\section*{Quasineutrality error of a bounded plasma with a cosine electron density}

\subsection*{Question}

A plasma of electrons and singly charged positive ions fills the gap $-L/2<x<L/2$ between two parallel plane walls. Its electron density is
\begin{equation}
n_e(x)=n_0\cos(kx),\qquad k=\frac{\pi}{L}.
\label{eq:profile}
\end{equation}

\begin{enumerate}
\item[(a)] Derive the Boltzmann relation from the electron force balance and find the potential that belongs to this profile.
\item[(b)] Find the ion density that Poisson's equation requires, and from it the relative charge imbalance $(n_i-n_e)/n_e$.
\item[(c)] Confirm the result with Gauss's law, and find the imbalance integrated over a central slab.
\item[(d)] Find the distance from the wall at which the imbalance reaches a given tolerance, and compare it with the Debye length.
\item[(e)] Find where the required ion density has its minimum, and state what follows for the region next to the wall.
\item[(f)] Evaluate the results for a hydrogen plasma with a given gap and central density.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The problem is steady and one-dimensional. All quantities depend on $x$ alone, and there is no magnetic field.
\item The elementary charge $e$ is positive, so an electron carries $-e$ and an ion $+e$. There are no negative ions. The symbol $n_i$ denotes the total density of positive ions, whatever their masses.
\item The electron temperature $T$ is uniform and is expressed as an energy. The electron pressure is $p_e=n_eT$.
\item Electron inertia and electron friction are left out of the force balance.
\item The field is $E=-d\phi/dx$, and the potential is set to zero at the centre, $\phi(0)=0$.
\item The electron density is prescribed by \eqref{eq:profile}. The ion density is not prescribed; it follows from Poisson's equation.
\end{enumerate}

The walls themselves are excluded from the interval, because $n_e$ vanishes there and a ratio with $n_e$ in the denominator is undefined. Inside the interval $\cos(kx)>0$, so every logarithm and every division below is permitted.

The central electron Debye length and its dimensionless companion are defined by
\begin{equation}
\lambda_0=\sqrt{\frac{\varepsilon_0T}{e^2n_0}},\qquad \eta=k^2\lambda_0^2 .
\label{eq:debye}
\end{equation}

\subsection*{Solution}

\subsubsection*{(a) Boltzmann relation and potential}

Under premises 1 to 4, the electric force per unit volume and the pressure force on the electrons add to zero:
\begin{equation}
-e\,n_eE-\frac{d(n_eT)}{dx}=0 .
\end{equation}
Insert $E=-d\phi/dx$ and take the uniform $T$ out of the derivative:
\begin{equation}
e\,n_e\frac{d\phi}{dx}=T\frac{dn_e}{dx}.
\end{equation}
Division by $e\,n_e$, which is positive inside the gap, gives
\begin{equation}
\frac{d\phi}{dx}=\frac{T}{e}\,\frac{1}{n_e}\frac{dn_e}{dx}=\frac{T}{e}\frac{d}{dx}\ln n_e .
\label{eq:slope}
\end{equation}
Integrate from $0$ to $x$ with $\phi(0)=0$ and $n_e(0)=n_0$:
\begin{equation}
\phi(x)=\frac{T}{e}\ln\frac{n_e(x)}{n_0}
\quad\Longleftrightarrow\quad
n_e(x)=n_0\exp\!\left(\frac{e\phi(x)}{T}\right).
\label{eq:boltzmann}
\end{equation}
This is the Boltzmann relation. With the prescribed profile it becomes
\begin{equation}
\phi(x)=\frac{T}{e}\ln\cos(kx).
\label{eq:phi}
\end{equation}
Since $0<\cos(kx)\le1$, the potential is zero at the centre and negative elsewhere. It decreases without bound as $|x|\to L/2$.

\subsubsection*{(b) Required ion density and relative imbalance}

The charge density is $e(n_i-n_e)$, so Poisson's equation reads
\begin{equation}
\frac{d^2\phi}{dx^2}=-\frac{e}{\varepsilon_0}\,(n_i-n_e).
\label{eq:poisson}
\end{equation}
Solved for the density difference, it gives
\begin{equation}
n_i-n_e=-\frac{\varepsilon_0}{e}\frac{d^2\phi}{dx^2}.
\label{eq:difference}
\end{equation}
The first derivative of \eqref{eq:phi} follows from the chain rule:
\begin{equation}
\frac{d\phi}{dx}=\frac{T}{e}\,\frac{-k\sin(kx)}{\cos(kx)}=-\frac{kT}{e}\tan(kx).
\label{eq:first}
\end{equation}
The derivative of $\tan(kx)$ is $k/\cos^2(kx)$, hence
\begin{equation}
\frac{d^2\phi}{dx^2}=-\frac{k^2T}{e}\,\frac{1}{\cos^2(kx)}.
\label{eq:second}
\end{equation}
Insertion in \eqref{eq:difference} turns the two minus signs into a plus sign:
\begin{equation}
n_i-n_e=\frac{\varepsilon_0T}{e^2}\,\frac{k^2}{\cos^2(kx)}
=n_0\,\frac{k^2\lambda_0^2}{\cos^2(kx)} .
\label{eq:excess}
\end{equation}
The second form uses $\varepsilon_0T/e^2=n_0\lambda_0^2$ from \eqref{eq:debye}. The difference is positive at every point of the gap, so the ions are in excess throughout.

Division by $n_e=n_0\cos(kx)$ cancels $n_0$ and adds one power of the cosine to the denominator:
\begin{equation}
\boxed{\;\Delta(x)\equiv\frac{n_i-n_e}{n_e}=\frac{k^2\lambda_0^2}{\cos^3(kx)}=\frac{\eta}{\cos^3(kx)}\;}
\label{eq:result}
\end{equation}
The three powers have two sources. Two come from the curvature of the potential, and the third comes from the electron density to which the excess is compared.

At the centre the imbalance has its smallest value, $\Delta(0)=\eta$. The cosine falls monotonically from the centre to either wall, so $\Delta$ rises monotonically with $|x|$. It grows without bound as $|x|\to L/2$.

\subsubsection*{(c) Gauss's law and the integrated imbalance}

Consider the slab $-X<x<X$ with $0<X<L/2$. From \eqref{eq:first} the field is
\begin{equation}
E(x)=\frac{kT}{e}\tan(kx),
\end{equation}
which is odd in $x$ and points towards the nearer wall. The outward flux per unit area through the two faces is therefore $2E(X)$. By Gauss's law it must equal the enclosed charge per unit area divided by $\varepsilon_0$. The excess \eqref{eq:excess} integrates to
\begin{equation}
\int_{-X}^{X}(n_i-n_e)\,dx
=n_0k^2\lambda_0^2\left[\frac{\tan(kx)}{k}\right]_{-X}^{X}
=2n_0k\lambda_0^2\tan(kX).
\label{eq:sheetcharge}
\end{equation}
Multiplication by $e/\varepsilon_0$ and use of $e\,n_0\lambda_0^2/\varepsilon_0=T/e$ gives
\begin{equation}
\frac{e}{\varepsilon_0}\int_{-X}^{X}(n_i-n_e)\,dx=\frac{2kT}{e}\tan(kX)=2E(X),
\end{equation}
as Gauss's law demands. This confirms the sign and the prefactor of \eqref{eq:excess}.

The number of electrons per unit area in the same slab is
\begin{equation}
\int_{-X}^{X}n_e\,dx=\frac{2n_0}{k}\sin(kX).
\end{equation}
The ratio of the two integrals is the imbalance of the slab as a whole:
\begin{equation}
\bar\Delta(X)=\frac{2n_0k\lambda_0^2\tan(kX)}{(2n_0/k)\sin(kX)}=\frac{\eta}{\cos(kX)} .
\label{eq:mean}
\end{equation}
It contains one power of the cosine where the local imbalance contains three. Comparison with \eqref{eq:result} gives $\bar\Delta(X)=\Delta(X)\cos^2(kX)$, so the slab as a whole is closer to neutrality than the plasma at its faces.

\subsubsection*{(d) Distance from the wall at a given tolerance}

Call the plasma quasineutral to tolerance $\delta$ wherever $\Delta(x)\le\delta$. Since $\Delta$ has the minimum $\eta$, such a region exists if $\delta\ge\eta$. Its edge follows from $\Delta=\delta$:
\begin{equation}
\cos(kx_\delta)=\left(\frac{\eta}{\delta}\right)^{1/3}.
\label{eq:edge}
\end{equation}
Let $s_\delta=L/2-|x_\delta|$ be the distance from this edge to the nearer wall. Because $kL/2=\pi/2$,
\begin{equation}
\cos(kx_\delta)=\cos\!\left(\frac{\pi}{2}-ks_\delta\right)=\sin(ks_\delta),
\end{equation}
and therefore
\begin{equation}
s_\delta=\frac1k\arcsin\!\left[\left(\frac{\eta}{\delta}\right)^{1/3}\right].
\label{eq:distance}
\end{equation}
The monotonic rise of $\Delta$ ensures that the tolerance is exceeded everywhere between this edge and the wall.

The potential at the edge follows from \eqref{eq:phi} and \eqref{eq:edge}:
\begin{equation}
\phi(x_\delta)=-\frac{T}{3e}\ln\frac{\delta}{\eta}.
\label{eq:drop}
\end{equation}

Now take $\delta=1$, where the excess of ions is as large as the electron density itself. Then
\begin{equation}
\sin(ks_1)=\eta^{1/3}=(k\lambda_0)^{2/3}.
\label{eq:sone}
\end{equation}
The local Debye length is formed with the local electron density:
\begin{equation}
\lambda(x)=\sqrt{\frac{\varepsilon_0T}{e^2n_e(x)}}=\frac{\lambda_0}{\sqrt{\cos(kx)}} .
\end{equation}
At the edge $x_1$ the cosine equals $(k\lambda_0)^{2/3}$, so the local Debye length $\lambda_1=\lambda(x_1)$ satisfies
\begin{equation}
k\lambda_1=\frac{k\lambda_0}{(k\lambda_0)^{1/3}}=(k\lambda_0)^{2/3}=\sin(ks_1).
\end{equation}
Since $\arcsin(y)/y\to1$ as $y\to0$, it follows that
\begin{equation}
\frac{s_1}{\lambda_1}\to1\qquad\text{as}\qquad k\lambda_0\to0 .
\end{equation}
In this limit the ion excess equals the electron density at a distance of one local Debye length from the wall. The same limit gives the explicit form
\begin{equation}
s_1\simeq\left(\frac{\lambda_0^2}{k}\right)^{1/3}=\left(\frac{\varepsilon_0TL}{\pi e^2n_0}\right)^{1/3}.
\label{eq:leading}
\end{equation}
Measured in central Debye lengths, the layer has the thickness $s_1/\lambda_0\simeq(k\lambda_0)^{-1/3}$, which grows without bound as $k\lambda_0\to0$. Measured in gap widths, it has the thickness $s_1/L\simeq(k\lambda_0)^{2/3}/\pi$, which tends to zero. A smaller $k\lambda_0$ thus confines the failure to a smaller fraction of the gap but does not remove it.

\subsubsection*{(e) Minimum of the required ion density}

Write $C=\cos(kx)$, with $0<C\le1$. Equations \eqref{eq:profile} and \eqref{eq:excess} give
\begin{equation}
\frac{n_i}{n_0}=C+\frac{\eta}{C^2}.
\label{eq:ions}
\end{equation}
The derivatives with respect to $C$ are
\begin{equation}
\frac{d}{dC}\frac{n_i}{n_0}=1-\frac{2\eta}{C^3},\qquad
\frac{d^2}{dC^2}\frac{n_i}{n_0}=\frac{6\eta}{C^4}>0 .
\end{equation}
For $2\eta<1$ there is one minimum with respect to $C$ inside the allowed range, at
\begin{equation}
C_m=(2\eta)^{1/3}.
\label{eq:minimum}
\end{equation}
The imbalance at this point is
\begin{equation}
\Delta=\frac{\eta}{C_m^3}=\frac12 .
\end{equation}
From the centre outwards $C$ decreases from $1$. The required ion density therefore falls until $\Delta=1/2$ and rises from there to the wall. By \eqref{eq:ions} it diverges as $C\to0$, and by \eqref{eq:sheetcharge} the enclosed charge diverges as well.

Two conclusions follow. First, a cosine electron density in Boltzmann equilibrium cannot extend to the wall with a finite charge per unit area. Second, if the ion density is required not to rise towards the wall, the profile is admissible up to the point where $\Delta=1/2$, and no further.

If the cosine was obtained from a model that sets $n_i=n_e$ and whose electrons obey the Boltzmann relation \eqref{eq:boltzmann} with uniform $T$, equation \eqref{eq:result} serves as its consistency test. The model agrees with Poisson's equation to tolerance $\delta$ at distances of at least $s_\delta$ from the wall. Closer to the wall its premise is violated beyond that tolerance.

\subsubsection*{(f) Numerical illustration: hydrogen plasma}

The gap is $L=10$ cm and the central electron density is $n_0=10^{15}\ \mathrm{m^{-3}}$. The electron temperature is an assumed parameter of the model, $T=3$ eV. The positive hydrogen ions are singly charged, as premise 2 requires, and their masses do not enter.

The definitions in \eqref{eq:profile} and \eqref{eq:debye} give
\begin{equation}
k=31.4\ \mathrm{m^{-1}},\qquad
\lambda_0=0.407\ \mathrm{mm},\qquad
k\lambda_0=0.0128.
\end{equation}
The imbalance at the centre is $\eta=0.0164\,\%$. It lies below each tolerance in the following table, so \eqref{eq:distance} applies to all of them. The columns follow from \eqref{eq:edge}, \eqref{eq:distance} and \eqref{eq:drop}.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Delta=\delta$ & $n_e/n_0$ & $s_\delta$ (mm) & $-\phi(x_\delta)$ (V)\\
\hline
$1/100$ & $0.254$ & $8.17$ & $4.11$\\
$1/10$ & $0.118$ & $3.76$ & $6.42$\\
$1/2$ & $0.0689$ & $2.20$ & $8.02$\\
$1$ & $0.0547$ & $1.74$ & $8.72$\\
\hline
\end{tabular}
\end{center}

The row $\delta=1/2$ marks the minimum of the required ion density. In the last row the local Debye length is $\lambda_1=1.74$ mm, which agrees with $s_1$ to within one part in a thousand. The slab between the two edges $\pm x_1$ has the integrated imbalance $\bar\Delta=\eta^{2/3}=0.299\,\%$ by \eqref{eq:mean}.

For this model, quasineutrality to one per cent holds at distances of at least $8.17$ mm from either wall. At $1.74$ mm from the wall the ion density required by Poisson's equation is twice the electron density.

The required ion density $n_i$ is compared with the electron density $n_e$ in the plot, both divided by $n_0$ and drawn against the distance $s=L/2-|x|$ from the nearer wall, for $L=10$ cm, $n_0=10^{15}\ \mathrm{m^{-3}}$ and $T=3$ eV. The two curves nearly coincide at the one-per-cent edge and separate towards the wall. There $n_i$ passes through its minimum at $s=2.20$ mm and then rises steeply, while $n_e$ keeps falling.

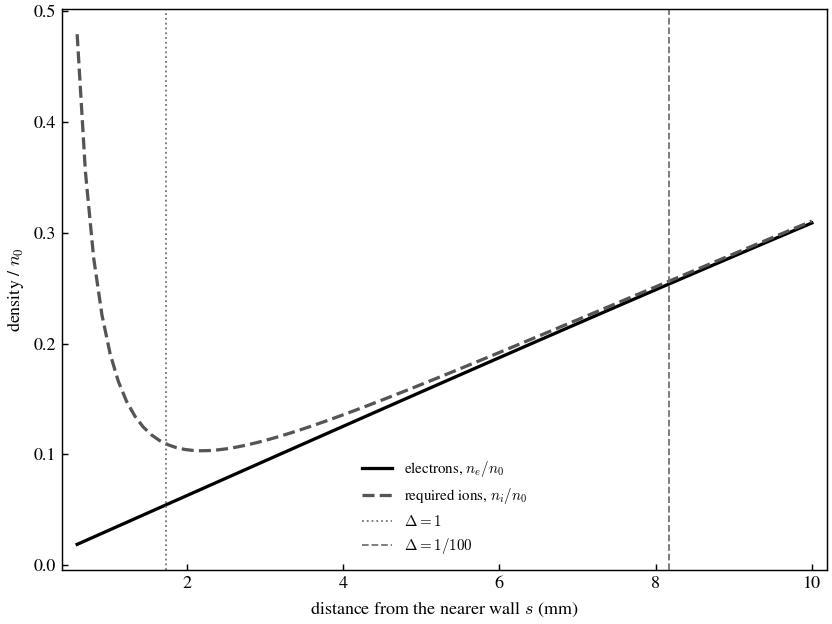

